# Reduced elements of $C^k$ and $r$: a wrong normalization and its repair

I want the reduced matrix elements of $C^k$ and of $\mathbf r$ between orbital states, and from them the Gaunt coefficients $c^k$ of the nickel 3d shell in NiO. **My first attempt is wrong.** Its equations carry the label W, and so does every quantity computed from them.

## Conventions and model

The states $|lm\rangle$ are the spherical harmonics $Y_{lm}$, normalized to 1 on the sphere, with Condon–Shortley phases, so that $Y_{lm}^*=(-1)^mY_{l,-m}$. I write $[l]=2l+1$. The tensor $C^k_q$ is the harmonic of rank $k$ whose $q=0$ component is the Legendre polynomial, $C^k_0=P_k(\cos\theta)$. Reduced elements are defined by the Wigner–Eckart theorem in the form

$$\langle lm|T^k_q|l'm'\rangle=(-1)^{l-m}\begin{pmatrix}l&k&l'\\-m&q&m'\end{pmatrix}\langle l\|T^k\|l'\rangle. \tag{1}$$

Gaunt's integral of three harmonics is

$$\int Y_{lm}Y_{kq}Y_{l'm'}\,d\Omega=\sqrt{\frac{[l][k][l']}{4\pi}}\begin{pmatrix}l&k&l'\\0&0&0\end{pmatrix}\begin{pmatrix}l&k&l'\\m&q&m'\end{pmatrix}. \tag{2}$$

For two directions at an angle $\omega$, the addition theorem reads $P_k(\cos\omega)=\sum_q C^k_q(1)^*C^k_q(2)$. With $r_<$ and $r_>$ the smaller and the larger radius, the Coulomb kernel is therefore

$$\frac1{r_{12}}=\sum_k\frac{r_<^k}{r_>^{k+1}}\sum_q C^k_q(1)^*\,C^k_q(2). \tag{3}$$

The Gaunt coefficients of a d shell are

$$c^k(m,m')=\langle 2m|C^k_{m-m'}|2m'\rangle=(-1)^m\begin{pmatrix}2&k&2\\-m&m-m'&m'\end{pmatrix}\langle2\|C^k\|2\rangle. \tag{4}$$

For NiO I assume an ionic model with the configuration $3d^8$ on nickel. All 3d orbitals share one assumed radial function $u(r)=rR(r)\propto r^3e^{-\zeta r}$, normalized by $\int u^2dr=1$. The assumed exponent is $\zeta a_0$ = 3, where $a_0$ is the Bohr radius. Every energy below belongs to this model. The Slater integrals

$$F^k=\frac{e^2}{4\pi\varepsilon_0}\iint u^2(r_1)\,u^2(r_2)\,\frac{r_<^k}{r_>^{k+1}}\,dr_1\,dr_2$$

come out as $F^0$ = 21.1 eV, $F^2$ = 11.1 eV and $F^4$ = 7.25 eV.

As a target I take the term gap $\Delta=E({}^3P)-E({}^3F)$, to first order in the Coulomb repulsion, without spin–orbit coupling and with the field of the neighbours switched off. By particle–hole symmetry $d^8$ has the same term separations as $d^2$. For two electrons of parallel spin in orbitals $m\ne m'$, Eq. (3) gives the direct minus the exchange energy,

$$E(m,m')=\sum_k\left[c^k(m,m)\,c^k(m',m')-c^k(m,m')^2\right]F^k. \tag{5}$$

The determinant $(2,1)$ belongs to ${}^3F$. The determinants $(2,-1)$ and $(1,0)$ span the space with $M_L=M_S=1$, which holds one state of ${}^3F$ and one of ${}^3P$. The trace over that space is the sum of the two term energies, so

$$\Delta=E(2,-1)+E(1,0)-2E(2,1). \tag{6}$$

## The wrong attempt

**The results of this section are wrong.** I reason that $C^k_q$ is the spherical harmonic of rank $k$, and I write

$$C^k_q=Y_{kq}. \tag{W1}$$

Conjugating the bra and using Eq. (2), I get

$$\langle lm|C^k_q|l'm'\rangle_{\rm W}=(-1)^m\sqrt{\frac{[l][k][l']}{4\pi}}\begin{pmatrix}l&k&l'\\0&0&0\end{pmatrix}\begin{pmatrix}l&k&l'\\-m&q&m'\end{pmatrix}. \tag{W2}$$

This has the dependence on projections that Eq. (1) demands, and I read off

$$\langle l\|C^k\|l'\rangle_{\rm W}=(-1)^l\sqrt{\frac{[l][k][l']}{4\pi}}\begin{pmatrix}l&k&l'\\0&0&0\end{pmatrix}. \tag{W3}$$

For $l=l'=2$ the nonzero symbols are

$$\begin{pmatrix}2&0&2\\0&0&0\end{pmatrix}=\frac1{\sqrt5},\qquad \begin{pmatrix}2&2&2\\0&0&0\end{pmatrix}=-\sqrt{\frac2{35}},\qquad \begin{pmatrix}2&4&2\\0&0&0\end{pmatrix}=\sqrt{\frac2{35}}.$$

My reduced elements for $k=0,2,4$ are then 0.631, −0.754 and 1.01. Carrying them through Eqs. (4)–(6) gives

$$\Delta_{\rm W}=\frac{75}{196\pi}\,(F^2-F^4), \tag{W4}$$

which is 0.471 eV in the model.

The sign gives me no warning. Since $r_</r_>\le1$, the kernel of $F^k$ decreases with $k$, so $F^2>F^4$. Equation (W4) thus puts ${}^3F$ lowest, in agreement with Hund's second rule.

## The symptom

The monopole $F^0$ cancels in Eq. (6), so the gap never tested $k=0$. I test it now. By definition $C^0_0=P_0=1$, and $c^0(m,m)$ is the norm of a normalized state. It must equal 1. The attempt gives

$$c^0_{\rm W}(m,m)=\frac1{\sqrt{4\pi}},$$

or 0.282. In Eq. (5) this turns the monopole repulsion of a pair from $F^0$ into $F^0/4\pi$. Two electrons would then repel each other with the wrong Coulomb constant.

To find out whether one common factor would repair all ranks, I need a check at general $k$. The addition theorem at $\omega=0$ gives $\sum_q|C^k_q|^2=P_k(1)=1$. I take the expectation value in $|lm\rangle$ and insert a complete set of harmonics:

$$\sum_{q,l',m'}\left|\langle lm|C^k_q|l'm'\rangle\right|^2=1.$$

Next I sum over $m$ and use Eq. (1). For an allowed triangle, the squares of a 3j symbol summed over all three projections add up to 1. This leaves the sum rule

$$\sum_{l'}\left|\langle l\|C^k\|l'\rangle\right|^2=[l]. \tag{7}$$

The orthogonality of the 3j symbols also gives

$$\sum_{l'}[l']\begin{pmatrix}l&k&l'\\0&0&0\end{pmatrix}^2=1, \tag{8}$$

so (W3) makes the left side of Eq. (7) equal to $[l][k]/4\pi$. For a d electron the sum should be 5 at every rank. I get 0.398, 1.99 and 3.58 for $k=0,2,4$.

The discrepancy is a factor $[k]/4\pi$. It depends on the rank of the operator and not on the state, which points to the normalization of the operator. No common rescaling of all ranks can remove it.

## The faulty line

The fault is (W1). The two harmonics have the same angular shape but different norms:

$$\int|Y_{k0}|^2d\Omega=1,\qquad \int|C^k_0|^2d\Omega=2\pi\int_{-1}^1P_k(x)^2dx=\frac{4\pi}{[k]}.$$

Both are positive at $\theta=0$, and all components of a tensor share one normalization. The line should have read

$$C^k_q=\sqrt{\frac{4\pi}{2k+1}}\;Y_{kq}. \tag{9}$$

The right sides of (W2) and (W3) are the correct matrix elements of $Y_{kq}$. I could have used them in the Coulomb problem by writing each term of Eq. (3) as $(4\pi/[k])\,Y_{kq}^*(1)Y_{kq}(2)$. Instead I combined the elements of one tensor with the expansion coefficients of the other.

Each wrong element is the true one multiplied by

$$\lambda_k=\sqrt{\frac{2k+1}{4\pi}}. \tag{10}$$

This factor is positive and independent of $l$, $l'$ and the projections. It preserves every zero, every sign and every ratio at fixed $k$, so checks of those properties cannot detect the slip.

## The mended derivation

### The reduced element of $C^k$

With Eq. (9), the factor $\sqrt{[k]/4\pi}$ in Gaunt's integral cancels:

$$\langle lm|C^k_q|l'm'\rangle=(-1)^m\sqrt{[l][l']}\begin{pmatrix}l&k&l'\\0&0&0\end{pmatrix}\begin{pmatrix}l&k&l'\\-m&q&m'\end{pmatrix}.$$

For integer $l$ and $m$ I have $(-1)^m=(-1)^{l-m}(-1)^l$. Comparison with Eq. (1) gives

$$\boxed{\langle l\|C^k\|l'\rangle=(-1)^l\sqrt{[l][l']}\begin{pmatrix}l&k&l'\\0&0&0\end{pmatrix}.} \tag{11}$$

Reversing all projections multiplies a 3j symbol by $(-1)^{l+k+l'}$. The symbol with three zeros is unchanged by that reversal, so it vanishes unless $l+k+l'$ is even. The triangle condition $|l-l'|\le k\le l+l'$ must hold as well. Within a d shell this leaves $k=0,2,4$.

Both failed checks now pass. At $k=0$, Eq. (11) gives $\langle l\|C^0\|l\rangle=\sqrt{[l]}$ and hence $c^0(m,m)=1$. Squaring Eq. (11) and summing with Eq. (8) reproduces Eq. (7) at every rank.

### Rank 1 and the position vector

For $k=1$, parity and the triangle condition require $l'=l\pm1$. For an allowed triangle with $l+k+l'=2g$, the closed form of the symbol is

$$\begin{pmatrix}l&k&l'\\0&0&0\end{pmatrix}=(-1)^g\sqrt{\frac{(2g-2l)!\,(2g-2k)!\,(2g-2l')!}{(2g+1)!}}\;\frac{g!}{(g-l)!\,(g-k)!\,(g-l')!}.$$

For the triple $(l+1,1,l)$ I have $g=l+1$, so

$$\begin{pmatrix}l+1&1&l\\0&0&0\end{pmatrix}=(-1)^{l+1}(l+1)\sqrt{\frac{2\,(2l)!}{(2l+3)!}}=(-1)^{l+1}\sqrt{\frac{l+1}{(2l+1)(2l+3)}}.$$

The factor $\sqrt{[l][l+1]}$ in Eq. (11) cancels the denominator. Exchanging the outer columns leaves the symbol unchanged, because the sum of the ranks is even. The prefactor is $(-1)^{l+1}$ when the bra has angular momentum $l+1$, and $(-1)^l$ when it has $l$. Therefore

$$\boxed{\langle l+1\|C^1\|l\rangle=\sqrt{l+1}=-\langle l\|C^1\|l+1\rangle.} \tag{12}$$

The spherical components of the position vector are $r_q=r\,C^1_q$. For orbitals that are products of a real radial function and a harmonic, the radial integral factors out:

$$\langle nl\|r\|n'l'\rangle=\langle l\|C^1\|l'\rangle\,I,\qquad I=\int_0^\infty u_{nl}\,r\,u_{n'l'}\,dr.$$

I define the one-electron dipole strength as the sum over all orbital projections and polarizations, with no spin sum and no factor of charge. The squared 3j symbols again add up to 1, so for $l'=l\pm1$

$$\boxed{S=\sum_{m,q,m'}\left|\langle nlm|r_q|n'l'm'\rangle\right|^2=\max(l,l')\,I^2.} \tag{13}$$

Between the 3d shell and a p shell this is $S=2I^2$.

## Size of the error for the 3d shell in NiO

### Gaunt coefficients

Equation (11) gives

$$\langle2\|C^0\|2\rangle=\sqrt5,\qquad\langle2\|C^2\|2\rangle=-\sqrt{10/7},\qquad\langle2\|C^4\|2\rangle=\sqrt{10/7}.$$

The coefficients needed in Eq. (6) follow from Eq. (4), together with $c^k(-1,-1)=c^k(1,1)$.

| $(m,m')$ | $c^2$ | $c^2_{\rm W}$ (wrong) | $c^4$ | $c^4_{\rm W}$ (wrong) |
|---|---|---|---|---|
| $(0,0)$ | $2/7$ = 0.286 | 0.180 | $2/7$ = 0.286 | 0.242 |
| $(1,1)$ | $1/7$ = 0.143 | 0.0901 | $-4/21$ = −0.190 | −0.161 |
| $(2,2)$ | $-2/7$ = −0.286 | −0.180 | $1/21$ = 0.0476 | 0.0403 |
| $(1,0)$ | $1/7$ = 0.143 | 0.0901 | $\sqrt{30}/21$ = 0.261 | 0.221 |
| $(2,1)$ | $\sqrt6/7$ = 0.350 | 0.221 | $-\sqrt5/21$ = −0.106 | −0.0901 |
| $(2,-1)$ | 0 | 0 | $-\sqrt{35}/21$ = −0.282 | −0.238 |

By Eq. (10), the nonzero coefficients were too small in magnitude by 71.8% at $k=0$, 36.9% at $k=2$ and 15.4% at $k=4$. These errors do not depend on the radial function.

### Term gap

With the mended coefficients, Eq. (5) gives

$$\begin{aligned}E(2,1)&=F^0-\tfrac{8}{49}F^2-\tfrac{9}{441}F^4,\\E(2,-1)&=F^0-\tfrac{2}{49}F^2-\tfrac{39}{441}F^4,\\E(1,0)&=F^0+\tfrac{1}{49}F^2-\tfrac{54}{441}F^4,\end{aligned}$$

and Eq. (6) becomes

$$\Delta=\frac{15}{49}F^2-\frac{25}{147}F^4. \tag{14}$$

The Coulomb energy is quadratic in the coefficients, so the slip amounts to replacing $F^k$ by $\lambda_k^2F^k$. That replacement turns Eq. (14) into (W4). With $\rho=F^4/F^2$,

$$\frac{\Delta_{\rm W}}{\Delta}=\frac{45}{4\pi}\,\frac{1-\rho}{9-5\rho}.$$

Rescaling the radii shows that each $F^k$ is proportional to $\zeta$. The ratio $\rho$ = 0.652 is therefore fixed by the assumed shape of $u$, whatever the exponent.

The wrong gap is 0.217 times the right one. This is below both $\lambda_2^2$ = 0.398 and $\lambda_4^2$ = 0.716, because the slip shrinks the positive term of Eq. (14) by a larger fraction than the negative term.

Compared with the factors $\lambda_2^2$ and $\lambda_4^2$ that multiply its two terms, the gap as a whole is multiplied by less for every radial function, as the plot of $\Delta_{\rm W}/\Delta$ against $\rho$ shows. The ratio starts from $\lambda_2^2$ = 0.398 at $\rho=0$, passes through 0.217 at the model's $\rho$ = 0.652 and reaches zero only at $\rho=1$. Since $F^4<F^2$, no choice of $u$ would have exposed the slip through the sign of the gap.

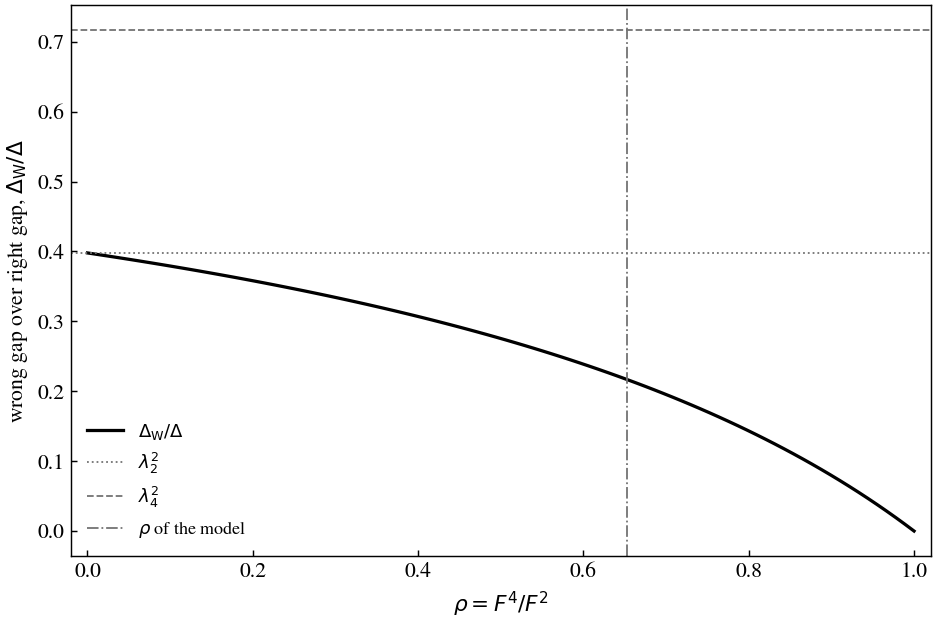

### Octahedral splitting

In rock-salt NiO each nickel site has six oxygen neighbours along the cube axes, at a distance $d=a/2$. The compiled lattice constant $a$ = 4.171 Å (listed by Liu, 2019) gives $d$ = 2.086 Å. I model the surroundings by six point charges $-Qe$ at these positions, with an assumed $Q$ = 2.

In Eq. (3) I sum $C^k_q$ over the six directions. The $k=0$ term shifts all d orbitals equally, and the $k=2$ sums vanish. At $k=4$ the nonzero sums are $7/2$ for $q=0$ and $\sqrt{35/8}$ for $q=\pm4$. Apart from the common shift, the potential energy within the shell is

$$V=G\left[\tfrac72\,C^4_0+\sqrt{\tfrac{35}{8}}\left(C^4_4+C^4_{-4}\right)\right],\qquad G=\frac{Qe^2}{4\pi\varepsilon_0}\int_0^\infty u^2\,\frac{r_<^4}{r_>^5}\,dr,$$

where $r_<$ and $r_>$ now compare $r$ with $d$. The integral gives $G$ = 0.223 eV.

The $q=\pm4$ terms connect $m=2$ with $m=-2$. The $e_g$ orbital with $m=0$ and the $t_{2g}$ orbitals with $m=\pm1$ are thus eigenstates, and their one-electron splitting is

$$D=\tfrac72\,G\left[c^4(0,0)-c^4(1,1)\right]=\tfrac53\,G.$$

This is linear in $c^4$, so $D_{\rm W}=\lambda_4D$ for any radial function, charge and distance. The dipole strength is quadratic in a rank-1 element, so $S_{\rm W}=\lambda_1^2S=3S/4\pi$.

| Quantity in the model | Mended | Wrong | Shortfall |
|---|---|---|---|
| Monopole repulsion per pair (eV) | 21.1 | 1.68 | 92.0% |
| Term gap $\Delta$ (eV) | 2.17 | 0.471 | 78.3% |
| Octahedral splitting $D$ (eV) | 0.371 | 0.314 | 15.4% |
| Dipole strength $S/I^2$, 3d to a p shell | 2 | 0.477 | 76.1% |